# How two ionic layers divide a potential

Water with 10 mM lithium chloride meets 1,2-dichloroethane with 1 mM of a bulky-ion salt. The interface itself carries no charge, so the two diffuse layers must balance. In Poisson–Boltzmann theory with point ions, a layer with potential drop $V$ holds a charge of size $q=A\sinh(V/2V_T)$, where $V_T=kT/e\approx26$ mV and $A\propto\sqrt{\varepsilon c}$ (permittivity times salt concentration).

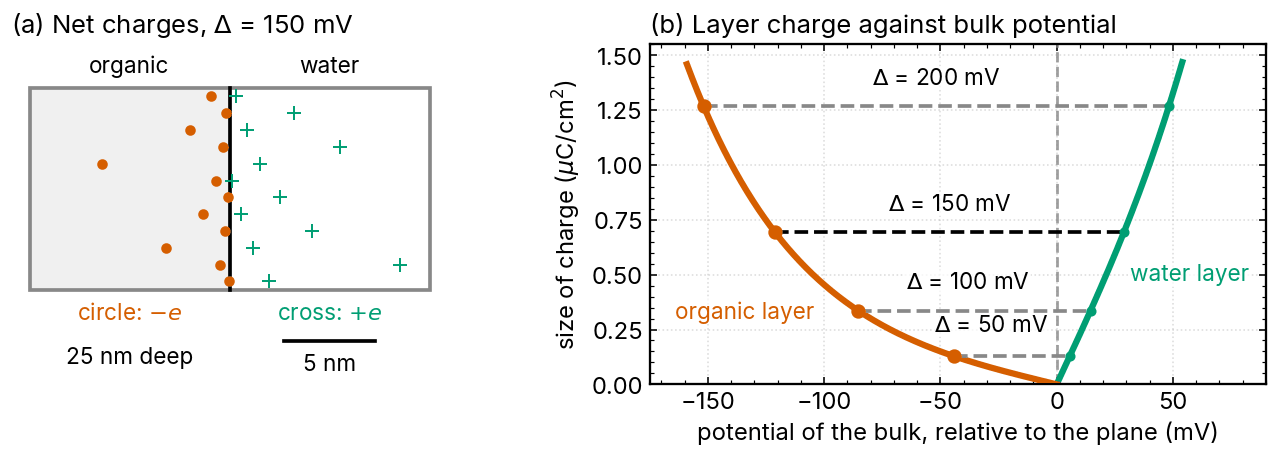

**Balance.** Count the crosses in (a) and divide by the area, about 11 nm × 25 nm. In µC/cm², that is the height of the black line in (b).

**Division.** Equal charge makes each connecting line horizontal. Its length is the total drop $\Delta$, and the vertical line at zero cuts it into the two layers' drops.

**Drift of the cut.** From $\Delta=150$ to 200 mV, the green end moves by nearly 20 mV: water takes almost 40% of the increment. Compare its part of the black line. The slopes explain the difference:

$$\left|\frac{dq}{dV}\right|=\frac{\sqrt{A^2+q^2}}{2V_T}$$

With $A\approx0.13$ µC/cm² (organic) and 1.17 (water), the growing $q$ swamps the organic $A$ first. The slopes at equal height converge, and increments approach an even split. Ion size and organic-side correlations, omitted here, can alter this division.